Starting a ring oscillator: five problems from office hours

PROBLEM 1. One stage

Lecturer: We start with one current-mode stage of a SiGe bipolar ring. Two matched npn transistors share a constant tail current I. Each collector has a resistor R to the supply V_S and a capacitance C to ground. The input is the difference of the base voltages, x = b₁ − b₂. The output is the difference of the collector voltages, y = c₁ − c₂. Find the equation that links y to x, and its small-signal form.

Student: Which transistor model do I use?

Lecturer: Each collector current is proportional to exp(v_BE/V_T), with V_T = kT/q and q the elementary charge. Base currents are zero, and no base-collector junction conducts. C is constant and includes the input of the next stage. RC is the sole source of delay.

Solution.

Student: The emitters are joined, so the collector currents obey i₁/i₂ = exp(x/V_T) and i₁ + i₂ = I. Solving for the difference gives

i₁ − i₂ = I tanh(x/(2V_T)).

Lecturer: Now the current balance at each collector.

Student: C dc₁/dt = (V_S − c₁)/R − i₁, and the same with index 2. I subtract the two, and the supply drops out:

τ dy/dt = −y − V₀ tanh(x/(2V_T)), with τ = RC and V₀ = IR.

For |x| much smaller than 2V_T, the hyperbolic tangent becomes its argument:

τ dy/dt = −y − A₀x, with A₀ = IR/(2V_T).

With signals proportional to exp(st), the stage gain is y/x = −A₀/(1 + sτ). But I don't trust the 2. There are two load resistors, and the output is taken across both. Shouldn't the gain be twice as large?

Lecturer: Count the input the same way. At balance each transistor carries I/2, so its transconductance is g = I/(2V_T). The input x splits into +x/2 and −x/2. At zero frequency one collector moves by −gRx/2 and the other by +gRx/2. Their difference is −gRx, so A₀ = gR = IR/(2V_T). The second resistor makes up for the halved input.

PROBLEM 2. All the ways a ring can move

Lecturer: Connect N such stages in a ring, with N odd and at least 3. Every stage inverts, and the output of stage k−1 drives stage k. Find every exponential motion of the small-signal ring.

Student: The balanced state, with all differences zero, solves the equations. Why would the ring ever leave it?

Lecturer: That is the question the exponents answer. If every exponent has a negative real part, small disturbances die. If an exponent has a positive real part, a disturbance that contains its motion grows. I say that the ring starts when a growing motion also oscillates.

Solution.

Lecturer: Write y_k for the output of stage k, counted cyclically. The equations are

τ dy_k/dt = −y_k − A₀ y_(k−1).

All stages are identical, so try a pattern in which each output is a fixed complex factor λ times the one before it: y_k = Y λ^k exp(st). Real voltages are the real parts.

Student: Going once around must return the same voltage, so λ^N = 1. Inserting the pattern gives 1 + sτ = −A₀/λ.

Lecturer: Call p = −1/λ. What does p satisfy?

Student: p^N = (−1)^N/λ^N = −1, because N is odd. Hence

(1 + sτ)^N = −A₀^N.

The N roots of −1 are p = exp(jθ_m), with j the imaginary unit, θ_m = (2m+1)π/N and m = 0, 1, …, N−1. So

s_m = (A₀ exp(jθ_m) − 1)/τ.

But you guessed the pattern. How do I know that there are no other motions?

Lecturer: Count them. The N values of λ are different, so the N patterns are linearly independent: their components form a Vandermonde matrix with nonzero determinant. The ring has N capacitor differences as its state. Every initial state is therefore a sum of these patterns, and nothing is missing.

Student: And a ring with an even number of inverting stages?

Lecturer: Then p^N = +1, and p = 1 is allowed. Its exponent is (A₀ − 1)/τ. This is real, and it has the largest real part of all, because the real part of p can't exceed 1. For A₀ > 1 the fastest motion grows without oscillating, and neighbouring outputs move apart with opposite signs. For odd N the value p = 1 is excluded. The real root is p = −1, with exponent −(1 + A₀)/τ, so the motion without oscillation decays.

PROBLEM 3. The start-up condition and the frequency

Lecturer: Use these exponents to find the smallest gain at which the ring can start, and the frequency at that gain.

Student: I can do it without the exponents. The loop gain at zero frequency is −A₀^N. Once A₀ exceeds 1, a signal comes back larger than it left, so the ring starts.

Lecturer: Test that on three stages with A₀ = 3/2. The exponents with θ = π/3 and θ = 5π/3 have the real part (A₀/2 − 1)/τ = −1/(4τ). The third is −5/(2τ). Everything decays.

Student: Even though the signal returns larger?

Lecturer: At zero frequency it returns larger and inverted, so it opposes the disturbance. To sustain itself, the signal must come back with the same sign. That takes extra phase from the RC sections, and they charge for it in amplitude.

Solution.

Lecturer: The real part of s_m is (A₀ cos θ_m − 1)/τ. Which mode has the largest one?

Student: The one whose angle is closest to zero, modulo 2π. The angles are odd multiples of π/N, so the closest are π/N and 2π − π/N. They form a complex-conjugate pair with cosine cos(π/N), and every other mode has a smaller cosine.

Lecturer: For N ≥ 3 this cosine is positive. Growth therefore requires

A₀ cos(π/N) > 1, that is, A₀ > sec(π/N).

The condition is also sufficient, since the pair has the nonzero imaginary parts ±A₀ sin(π/N)/τ, and it oscillates as it grows.

Student: At equality I put A₀ = 1/cos(π/N) into the imaginary part:

ω_th = tan(π/N)/τ = tan(π/N)/(RC).

All other modes have negative real parts there, so they die out. In the small-signal ring a steady sinusoid remains, with an amplitude set by the initial state.

Lecturer: Now check it by following the signal through one stage. At a real frequency ω, the factor 1/(1 + jωτ) lags by arctan(ωτ) and reduces the amplitude by √(1 + ω²τ²).

Student: The N inversions leave one net sign change. The N lags must make up for it with a half turn, to which whole turns may be added. The loss of amplitude grows with the lag, so the lowest gain belongs to the half turn alone: N arctan(ωτ) = π, which gives ωτ = tan(π/N). The amplitude returns unchanged if A₀ = √(1 + tan²(π/N)) = sec(π/N). It's the same pair of results. Why did we bother with the exponents?

Lecturer: Because the phase argument finds a gain at which a sinusoid persists. It doesn't tell you on which side of that gain disturbances grow. The real part does. Now compare ring lengths.

N      threshold A₀      ω_th τ
3      2      1.73
5      1.24      0.727
7      1.11      0.482
9      1.06      0.364

Student: So a longer ring starts with less gain but oscillates more slowly at threshold.

Lecturer: Yes, and for the same reason. At threshold each stage supplies a lag of π/N. A smaller lag costs less amplitude, and it is reached at a lower frequency.

PROBLEM 4. Above the threshold

Student: I object to the frequency. What is tan(π/N)/τ worth if the gain is above the threshold?

Lecturer: Then split your objection into two questions. First, at what frequency does a small disturbance grow when A₀ exceeds the threshold? Secondly, for N = 3, what is the frequency of a symmetric periodic oscillation when V₀ is so much larger than V_T that each pair switches its whole current at the zero crossing of its input?

Solution, first part.

Student: I take the imaginary part again, A₀ sin(π/N)/τ.

Lecturer: Write it with the gain measured against its threshold, g = A₀ cos(π/N). The leading pair becomes

s = (g − 1)/τ ± j g ω_th.

Student: So g = 1 is the threshold, g − 1 sets the growth rate, and the starting frequency is g times the threshold frequency. With twice the threshold gain, the disturbance grows at twice ω_th.

Lecturer: As long as the signals stay small enough for the linear stage equation.

Solution, second part.

Lecturer: In the switching limit the stage equation becomes τ dy/dt = −y − V₀ sgn(x). Look for a motion in which every output has the same waveform as its input, inverted and delayed by a time d.

Student: Three stages give three inversions and a delay of 3d. The waveform must then be its own negative after 3d, so the half-period is 3d.

Lecturer: Let the input turn positive at t = 0. At that moment the output stands at its peak P, and from then on it relaxes toward −V₀:

y(t) = −V₀ + (V₀ + P) exp(−t/τ), for 0 ≤ t ≤ 3d.

Student: There are two conditions. The output crosses zero after the delay, y(d) = 0. After half a period it has reached the opposite peak, y(3d) = −P. With u = exp(d/τ), the first gives P/V₀ = u − 1. Inserting this in the second gives

−1 + u/u³ = 1 − u, so u³ − 2u² + 1 = 0.

Lecturer: Factor it.

Student: (u − 1)(u² − u − 1) = 0. The root u = 1 means no delay, and one root is negative. That leaves u = (1 + √5)/2, the golden ratio! The period is 6d, so

f_sw = 1/(6τ ln((1 + √5)/2)).

Lecturer: And the solution is consistent, because y falls steadily from P to −P and crosses zero once. Compare it with the threshold frequency of three stages, f_th = √3/(2πτ). The ratio f_sw/f_th is 1.26.

Student: So my objection stands. The threshold formula doesn't give the frequency of a fully switched ring.

Lecturer: It stands. The formula gives the frequency at threshold, and g ω_th gives the one during small-signal growth. A large oscillation has to be found from the nonlinear equation.

PROBLEM 5. The three-stage SiGe current-mode ring

Lecturer: Now put in numbers. Take three of the stages from Problem 1, each with a tail current of 1 mA, at 300 K. For this model ring I assume R = 250 Ω and C = 20 fF, both independent of current and temperature. Find the tail current needed to start, the threshold frequency, and the first motion of the ring. Then decide whether the tail current may be cut to 0.45 mA if the ring must also start at 400 K.

Solution.

Student: For N = 3 the condition is A₀ > sec(π/3) = 2. With A₀ = IR/(2V_T), this becomes

IR > 4V_T, or I > I_th = 4kT/(qR).

At 300 K, V_T is 25.9 mV, so the voltage IR must exceed 103 mV. The threshold current is 0.414 mA.

Lecturer: And with the full tail current?

Student: IR is 250 mV and A₀ is 4.84, so the ring starts. The gain is g = 2.42 times its threshold value.

Lecturer: Next, the time scale.

Student: τ = RC is 5 ps. The threshold frequency is

f_th = tan(π/3)/(2πRC) = √3/(2πRC), which is 55.1 GHz.

At the full current a small disturbance grows by a factor e in τ/(g − 1), or 3.53 ps. It oscillates at g f_th, or 133 GHz, while it does so.

Lecturer: Add the switching limit for the same τ.

Student: f_sw is 69.3 GHz. It lies between the threshold frequency and the frequency of the first growth. Which of the three does the ring settle on?

Lecturer: We have shown none of them to be the settled frequency at this gain. One belongs to a ring held at threshold, one to small signals, and one to the limit V₀/V_T → ∞. The start-up condition, on the other hand, is settled: it concerns small disturbances, and for those the linear equation is the right one.

Student: Then let me save current. 0.45 mA is above the threshold current at 300 K, so the ring starts. Its first motion is at 60.0 GHz, closer to f_th than before.

Lecturer: How quickly does it grow?

Student: g is now 1.09, so a factor e takes 56.9 ps. It's slower, but it grows.

Lecturer: Now heat it to 400 K.

Student: R stays the same, but V_T rises in proportion to T. The threshold current becomes 0.552 mA, which is more than I supply. Now g is 0.816, and the disturbance decays by a factor e in 27.2 ps. The ring doesn't start from a small disturbance.

The gain relative to its threshold value, g, is plotted here against the tail current at 300 K and 400 K, with R fixed at 250 Ω. Each line crosses g = 1 at its threshold current. At 0.45 mA the line for 300 K is above g = 1, and the line for 400 K is below it.

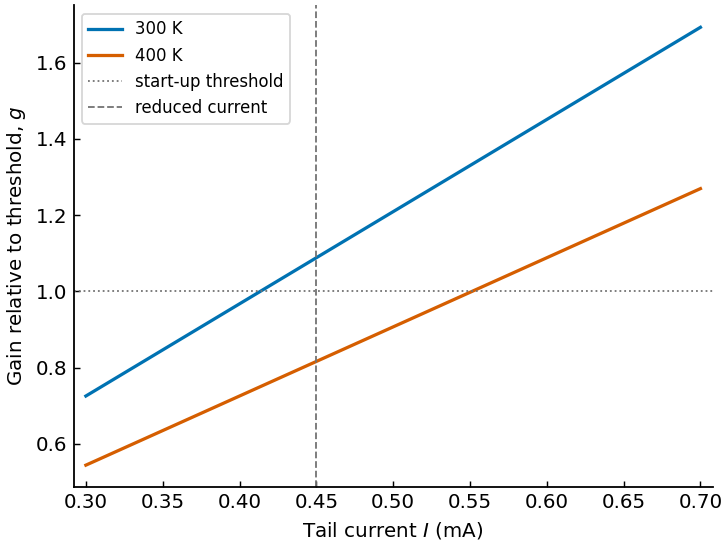

Lecturer: So the cut is refused if the current stays fixed. What would rescue it?

Student: Since g = qIR/(4kT), I can make the tail current proportional to the absolute temperature. Then g stays at its value for 300 K. At 400 K the current would have to be 0.600 mA.

Lecturer: That is above the threshold current at 400 K, and by the same factor g as at 300 K. With R and C fixed, the growth rate and the starting frequency are then also the same at both temperatures.